# Inferring the blending weight for a thickness sensitivity carried between two HfO₂ ALD chambers

## What I want to know

My soft sensor predicts film thickness in a target chamber from the precursor pulse time. It needs the sensitivity $\beta=\partial h/\partial\tau$, the change of HfO₂ thickness $h$ per change of pulse time $\tau$ at a fixed number of cycles. For a new recipe I have two estimates of the target chamber's $\beta$: $t$, from a short run in the target chamber, and $s$, from a run of the same recipe in a source chamber. I blend them as

$$\hat\beta(w)=(1-w)\,t+w\,s ,$$

so $w$ is the weight of the source. I have to find $w$, and how well it is known, from past recipes.

**Model.** Errors are counted as estimate minus true target sensitivity:

$$x=t-\beta,\qquad y=s-\beta .$$

- $x$ has mean 0 and variance $A$.
- $y$ has mean $D$, the chamber bias, and variance $B$.
- $x$ and $y$ are independent of each other and from recipe to recipe, and $A$, $B$, $D$ are the same for all recipes, the new one included.

## The data

For $n$ = 10 past recipes a long run in the target chamber supplies a reference value of $\beta$. I first treat it as free of error and come back to this below. The entries are made up for this exercise and rounded to the nearest 0.01 nm/s.

| Recipe | $x$ (nm/s) | $y$ (nm/s) |
|---|---|---|
| 1 | 0.31 | 0.44 |
| 2 | -0.52 | 0.12 |
| 3 | 0.14 | 0.59 |
| 4 | 0.60 | 0.26 |
| 5 | -0.27 | 0.03 |
| 6 | -0.41 | 0.38 |
| 7 | 0.08 | 0.61 |
| 8 | 0.46 | 0.20 |
| 9 | -0.63 | 0.49 |
| 10 | 0.22 | -0.07 |

**Problem.** Infer $A$, $B$, $D$, the best weight and the mean squared error it gives. Then find how the scatter and the rounding of the data carry through to the weight.

## Forward model: from parameters to weight

The blend's error is $(1-w)x+wy$. Since $x$ has mean zero and is independent of $y$, the cross term averages to zero. With $C=B+D^2$, the source's own mean squared error,

$$M(w)=A(1-w)^2+C\,w^2 .$$

Setting $M'(w)=-2(1-w)A+2wC$ to zero gives

$$w^*=\frac{A}{A+C}=\frac{A}{A+B+D^2},\qquad M^*=\frac{AC}{A+C}=\frac{A(B+D^2)}{A+B+D^2}.$$

Completing the square shows that this is the minimum, and gives a form I use twice below:

$$M(w)=M^*+(A+C)(w-w^*)^2 .$$

I also note $M^*=(1-w^*)A=w^*C$. As $w^*$ lies between 0 and 1, the best blend is never worse than either estimate alone, and $w^*$ itself is the factor by which it improves on the source.

The weight depends on $B$ and $D$ through $C$ alone. So I can infer $w^*$ without separating scatter from bias. I separate them anyway, since the error bar will need the split.

## Inversion: from data to parameters

Because $x$ has known mean zero, its mean square is an unbiased estimate of $A$. The mean square of $y$ is likewise unbiased for $C$:

$$\hat A=\frac1n\sum_j x_j^2,\qquad \hat C=\frac1n\sum_j y_j^2 .$$

For the split I take

$$\hat D=\bar y,\qquad \hat B=\frac{1}{n-1}\sum_j (y_j-\bar y)^2 .$$

Squaring $\bar y$ overstates $D^2$, since $\langle\bar y^2\rangle=D^2+B/n$. The unbiased estimate is therefore $\widehat{D^2}=\bar y^2-\hat B/n$. The pieces then fit together exactly:

$$\hat B+\widehat{D^2}=\frac{n-1}{n}\hat B+\bar y^2=\frac1n\sum_j y_j^2=\hat C .$$

Had I used $\bar y^2$ uncorrected, I would have counted $\hat B/n$ twice and set the source weight too low.

The numbers:

- $\hat A$ = 0.165 nm²/s²
- $\hat C$ = 0.143 nm²/s²
- $\hat B$ = 0.0551 nm²/s²
- $\hat D$ = 0.305 nm/s, and $\widehat{D^2}$ = 0.0875 nm²/s²

Hence $\hat w$ = 0.536 and $\hat M^*$ = 0.0765 nm²/s².

## How the scatter carries through

From here on I also take $x$ and $y$ to be Gaussian. For $y=D+\sqrt B\,z$ with $z$ a standard normal variable,

$$\operatorname{Var}(y^2)=2B^2+4BD^2=2(C^2-D^4).$$

Let $q=D^2/C$ be the share of the source's mean squared error that is bias. Averaging over $n$ recipes gives

$$\frac{\sigma_A^2}{A^2}=\frac2n,\qquad \frac{\sigma_C^2}{C^2}=\frac{2(1-q^2)}{n}.$$

The first follows from the same formula with no bias. Bias makes $\hat C$ relatively better known, because a constant offset doesn't fluctuate.

Differentiating $w=A/(A+C)$,

$$dw=\frac{C\,dA-A\,dC}{(A+C)^2}=w(1-w)\left(\frac{dA}{A}-\frac{dC}{C}\right).$$

$\hat A$ and $\hat C$ come from independent columns, so their variances add. To first order in the deviations,

$$\boxed{\;\sigma_w=w(1-w)\sqrt{\frac{2(2-q^2)}{n}}\;}$$

For the minimum error, $dM^*=(1-w)^2dA+w^2dC$. With $M^*=(1-w)A=wC$ this becomes

$$\frac{\sigma_M}{M^*}=\sqrt{\frac2n\left[(1-w)^2+w^2(1-q^2)\right]} .$$

The split parameters have $\sigma_B=B\sqrt{2/(n-1)}$ and $\sigma_D=\sqrt{B/n}$.

I put the estimates in place of the parameters, with $\hat q$ = 0.614:

| Quantity | Estimate | Standard error | Unit |
|---|---|---|---|
| $A$ | 0.165 | 0.074 | nm²/s² |
| $B$ | 0.0551 | 0.026 | nm²/s² |
| $D$ | 0.305 | 0.074 | nm/s |
| $C$ | 0.143 | 0.050 | nm²/s² |
| $w^*$ | 0.536 | 0.14 | none |
| $M^*$ | 0.0765 | 0.021 | nm²/s² |

Two readings of the table matter to me. The bias is more than three standard errors from zero, so the source chamber is offset. But $\hat w$ is less than one standard error from $1/2$, so these recipes don't settle which chamber deserves the larger weight.

## How rounding carries through

Write $X=\sum x_j^2$ and $Y=\sum y_j^2$, so that $\hat w=X/(X+Y)$. Then

$$\frac{\partial\hat w}{\partial x_j}=\frac{2x_j(1-\hat w)}{X+Y},\qquad \frac{\partial\hat w}{\partial y_j}=-\frac{2y_j\hat w}{X+Y}.$$

Each entry can be off by at most $\delta$ = 0.005 nm/s. If all the shifts conspire, then to first order

$$|\Delta \hat w|\le\frac{2\delta}{X+Y}\left[(1-\hat w)\sum_j|x_j|+\hat w\sum_j|y_j|\right].$$

This gives 0.011, less than a tenth of $\sigma_w$. More digits in the table wouldn't help me; more recipes would, as $1/\sqrt n$.

## An error in the reference

Suppose the reference sensitivity carries an independent error $r$ of mean zero and variance $\sigma_r^2$. It enters both columns with the same sign: $x\to x-r$ and $y\to y-r$. Both mean squares grow by $\sigma_r^2$, and the inferred weight tends to

$$w_r=\frac{A+\sigma_r^2}{A+C+2\sigma_r^2},\qquad w_r-\frac12=\frac{A-C}{2(A+C+2\sigma_r^2)} .$$

A noisy reference thus pulls the inferred weight towards $1/2$. The data can reveal it, because the shared error leaves a trace in the product of the columns:

$$\langle (x-r)(y-r)\rangle=\sigma_r^2 .$$

So $\widehat{\sigma_r^2}=\frac1n\sum x_jy_j$ estimates $\sigma_r^2$ without bias. If $\sigma_r^2=0$, its standard error is $\sqrt{AC/n}$, because $\langle x^2y^2\rangle=AC$. I find $\widehat{\sigma_r^2}$ = −0.00346 nm²/s² with a standard error of 0.049 nm²/s². The value is compatible with zero, and I keep $\sigma_r^2=0$.

## What the uncertain weight costs

I will use $\hat w$, not $w^*$, on the new recipe. Its errors are independent of the calibration recipes, so I may average the completed square over $\hat w$. The expected excess is $(A+C)\sigma_w^2$ to leading order. Relative to $M^*$,

$$\frac{(A+C)\,\sigma_w^2}{M^*}=\frac{\sigma_w^2}{w(1-w)}=\frac{2w(1-w)(2-q^2)}{n}\le\frac1n ,$$

since $w(1-w)\le 1/4$ and $q^2\ge 0$. Here it comes to 8.1 %. The weight looks poorly known, yet its uncertainty costs little, because $M(w)$ is flat at its minimum.

The mean squared error $M(w)$ is plotted against the source weight, with $A$ and $C$ held at their estimates of 0.165 and 0.143 nm²/s². Vertical lines mark $\hat w$ and one standard error to either side. Between the outer lines the curve stays close to its minimum, while it rises well above it towards $w=0$ and $w=1$, where one chamber's estimate is used alone.

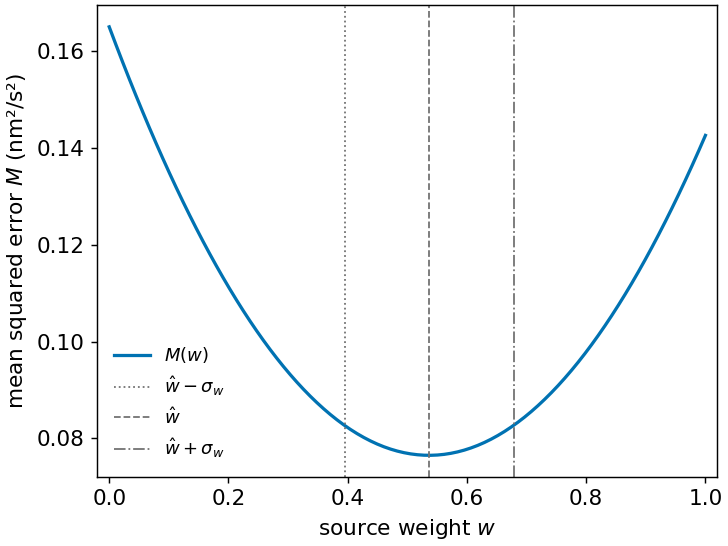

Leaving out the bias costs more. The weight would be $w_0=A/(A+B)$, here 0.750, with

$$M(w_0)=\frac{AB}{A+B}+\frac{A^2D^2}{(A+B)^2}.$$

With the estimated parameters this exceeds $\hat M^*$ by 18 %. The expression also shows when such a blend becomes worse than the target estimate alone: $M(w_0)>A$ exactly when $D^2>A+B$. My estimates lie below that threshold.

## Back to thickness

For a linear soft sensor and an accurately known pulse-time excursion $\Delta\tau$, the sensitivity error contributes $\Delta\tau\sqrt{M}$ to the root-mean-square thickness error. At $\Delta\tau$ = 0.05 s the estimates give:

| Sensitivity used | Thickness contribution (nm) |
|---|---|
| Target alone, $M=\hat A$ | 0.0203 |
| Source alone, $M=\hat C$ | 0.0189 |
| Best blend, $M=\hat M^*$ | 0.0138 |

**Answer.** I set the source weight to 0.54, with a standard error of 0.14, and expect a leading-order penalty of at most $1/n$ of the minimum mean squared error for not knowing it better.